\textbf{Student.} A polycrystal with randomly oriented cubic grains is isotropic as a whole. Akulov's formula for its saturation magnetostriction,
\begin{equation}
\lambda_\sigma=\frac{2\lambda_{100}+3\lambda_{111}}{5},
\end{equation}
contains no elastic constants. Why should any be needed?

\textbf{Lecturer.} That formula assumes the same stress in every grain. Assume the same strain instead, and with $C'=(c_{11}-c_{12})/2$ the result is
\begin{equation}
\lambda_\varepsilon=\frac{2C'\lambda_{100}+3c_{44}\lambda_{111}}{2C'+3c_{44}} .
\end{equation}
The other premises are shared: linear elasticity, no applied load, uniformly distributed grain orientations, and magnetisation along one unit vector $\mathbf m$ in all grains. Let $\alpha_i$ be the components of $\mathbf m$ along a grain's cube axes. To second order in $\alpha_i$, and without volume change, a free grain has the strain
\begin{equation}
e_{ii}=\frac32\lambda_{100}\left(\alpha_i^2-\frac13\right),\qquad
e_{ij}=\frac32\lambda_{111}\alpha_i\alpha_j\quad(i\neq j).
\end{equation}
Strain is counted from a demagnetised state with isotropically distributed magnetisation directions, for which $e$ averages to zero. The saturation value is the elongation along $\mathbf m$.

\textbf{Student.} How much of this follows from dimensional analysis?

\textbf{Lecturer.} The data are two pure numbers, $\lambda_{100}$ and $\lambda_{111}$, and three moduli. No length is among them, so grain size cannot enter, and the moduli can enter through their ratios alone. Linearity makes the answer a weighted sum of $\lambda_{100}$ and $\lambda_{111}$. If the two are equal, $e$ is the same tensor in every grain, the grains fit together without stress, and the sum must return the common value. The weights therefore add up to one:
\begin{equation}
\lambda_s=\lambda_{111}+w\,\delta,\qquad \delta=\lambda_{100}-\lambda_{111}.
\end{equation}
What remains is to find $w$.

\textbf{Student.} For uniform stress, I would set the stress to zero everywhere and average the free strain.

\textbf{Lecturer.} Yes. The elongation of one grain along $\mathbf m$ is
\begin{equation}
\frac32\lambda_{100}\left(\sum_i\alpha_i^4-\frac13\right)+3\lambda_{111}\sum_{i<j}\alpha_i^2\alpha_j^2 .
\end{equation}
Over the sphere the two sums average to $3/5$ and $1/5$. This gives Akulov's formula, with $w_\sigma=2/5$.

For uniform strain, axial symmetry about $\mathbf m$ and zero mean pressure leave one unknown, the common elongation $x$. The common strain is the free strain with both $\lambda_{100}$ and $\lambda_{111}$ replaced by $x$. The misfit between the two is traceless, so the bulk modulus drops out, and the mean elastic energy density is
\begin{equation}
U(x)=\frac35C'(x-\lambda_{100})^2+\frac{9}{10}c_{44}(x-\lambda_{111})^2 .
\end{equation}
Zero mean stress means $dU/dx=0$, which gives $\lambda_\varepsilon$. With $\eta=c_{44}/C'$, and both moduli positive,
\begin{equation}
w_\varepsilon=\frac{2}{2+3\eta}.
\end{equation}

\textbf{Student.} Then the two averages agree at $\eta=1$, even if the grains want different shapes?

\textbf{Lecturer.} They do. Subtracting them gives
\begin{equation}
\lambda_\varepsilon-\lambda_\sigma=\frac{6(1-\eta)}{5(2+3\eta)}\,\delta ,
\end{equation}
which vanishes for $\eta=1$ or $\delta=0$ and for no other positive $\eta$. The stored energy at the minimum is a separate matter:
\begin{equation}
U_{\min}=\frac95\,\frac{C'c_{44}}{2C'+3c_{44}}\,\delta^2 .
\end{equation}
It stays positive at $\eta=1$ unless $\delta=0$. Equal averages do not imply grains that fit.

\textbf{Student.} What happens when $\eta$ is far from one?

\textbf{Lecturer.} Expand $w_\varepsilon$ in each regime:
\begin{equation}
w_\varepsilon\simeq 1-\frac{3\eta}{2}\quad(\eta\ll1),\qquad
w_\varepsilon\simeq\frac{2}{3\eta}\quad(\eta\gg1),
\end{equation}
\begin{equation}
w_\varepsilon\simeq\frac25\left[1-\frac35(\eta-1)\right]\quad(|\eta-1|\ll1).
\end{equation}
The stiffer shear imposes its own magnetostriction: $\lambda_\varepsilon$ tends to $\lambda_{100}$ for small $\eta$ and to $\lambda_{111}$ for large $\eta$. The crossover, where both weights equal $1/2$, lies at $\eta=2/3$. Near $\eta=1$ the linear term overstates the change of $w_\varepsilon$ by the factor $1+3(\eta-1)/5$, so the linear regime requires $|\eta-1|\ll5/3$.

\textbf{Student.} Can we put in numbers for a cubic alloy near zero magnetostriction?

\textbf{Lecturer.} For a model alloy, in which every material constant is assumed. Take $\lambda_{100}=4$ and $\lambda_{111}=-2$ microstrain, one microstrain being one part in a million, and $c_{11}=240$, $c_{12}=150$ and $c_{44}=120$ GPa. Then $C'=45.0$ GPa and $\eta=2.67$. First hold the two magnetostriction constants fixed and vary $\eta$ by itself:

\begin{center}
\begin{tabular}{ccc}
$\eta$ & $\lambda_\varepsilon$ (microstrain) & with first correction alone\\
\hline
$0.1$ & $3.22$ & $3.10$\\
$1.2$ & $0.143$ & $0.112$\\
$10$ & $-1.62$ & $-1.60$
\end{tabular}
\end{center}

The last column uses the small-$\eta$, near-one and large-$\eta$ forms, in that order.

\textbf{Student.} And at the model's own $\eta$? With constants this small, surely the choice of average hardly matters?

\textbf{Lecturer.} Compare the results:
\begin{equation}
\lambda_\sigma=0.400\ \mathrm{microstrain},\qquad
\lambda_\varepsilon=-0.800\ \mathrm{microstrain}.
\end{equation}
The signs are opposite. The gap scales with $\delta$, and $\delta$ does not vanish when $\lambda_s$ does. At this $\eta$ the linear term in $\eta-1$ would overstate the gap by a factor of $2.00$, so the full expression is needed.

As $\eta$ grows, $\lambda_\varepsilon$ falls from near $\lambda_{100}$ to near $\lambda_{111}$, crossing the constant $\lambda_\sigma$ at $\eta=1$; at the model's $\eta$ it is already below zero, while $\lambda_\sigma$ is above. The figure shows both averages against $\eta$, with $\lambda_{100}=4$ and $\lambda_{111}=-2$ microstrain held fixed.

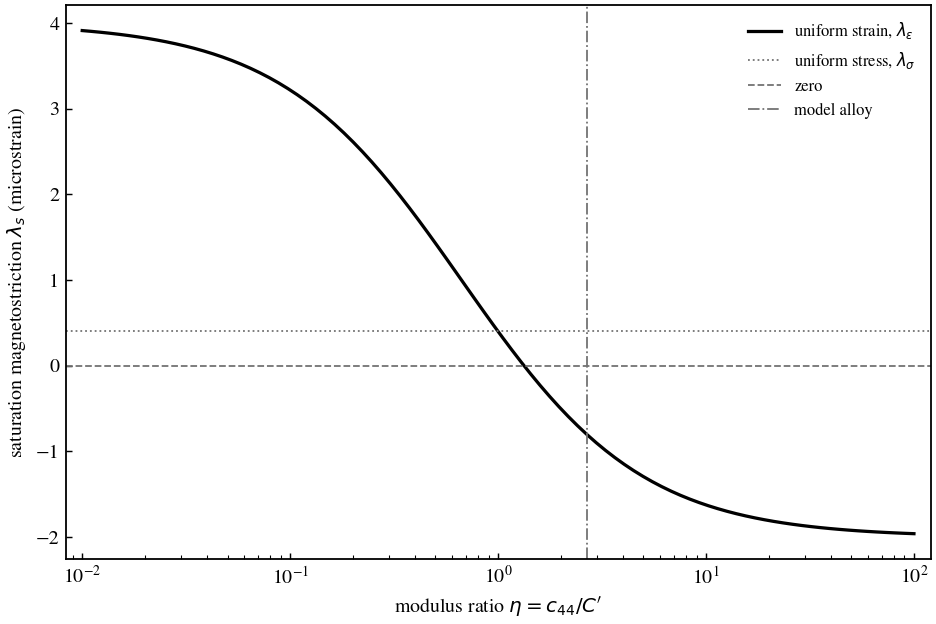

\textbf{Student.} Where does the sign change, then?

\textbf{Lecturer.} Use the ratio $\rho=\lambda_{100}/\lambda_{111}$, with $\lambda_{111}\neq0$, and write
\begin{equation}
\lambda_s=(1-w)\lambda_{111}\left(1+\frac{\rho}{\rho_c}\right),\qquad \rho_c=\frac{1-w}{w}.
\end{equation}
For $|\rho|\ll\rho_c$ the $\lambda_{111}$ term dominates, and the relative correction is $\rho/\rho_c$. For $|\rho|\gg\rho_c$ we have $\lambda_s=w\lambda_{100}(1+\rho_c/\rho)$, so $\lambda_{100}$ dominates, with relative correction $\rho_c/\rho$. The crossover $|\rho|=\rho_c$ lies at $3/2$ for uniform stress and at $3\eta/2$ for uniform strain.

\textbf{Student.} But if $\rho$ is negative, the two terms cancel at the crossover.

\textbf{Lecturer.} That cancellation is the zero of magnetostriction. Near it neither term dominates, and
\begin{equation}
\lambda_s=w\lambda_{111}(\rho+\rho_c)
\end{equation}
is the useful form. The averages have opposite signs whenever $-\rho$ lies between $3/2$ and $3\eta/2$, a window of width $3|\eta-1|/2$ that closes at $\eta=1$. In the model $-\rho=2.00$, and the window runs from $3/2$ to $4.00$. With $\lambda_{111}$ and the moduli held fixed, uniform stress puts the zero at $\lambda_{100}=3.00$ microstrain and uniform strain puts it at $8.00$ microstrain.

\textbf{Student.} Would stiffening every grain by the same factor bring the two zeros together?

\textbf{Lecturer.} No. A common factor on all moduli leaves $\eta$, both averages and both zeros unchanged; it multiplies $U_{\min}$, which is $0.778$ joules per cubic metre in the model. A common factor $s$ on both magnetostriction constants multiplies $\lambda_\sigma$, $\lambda_\varepsilon$ and their gap by $s$, and $U_{\min}$ by $s^2$. To bring the zeros together at fixed nonzero $\lambda_{111}$, $\eta$ itself must approach one.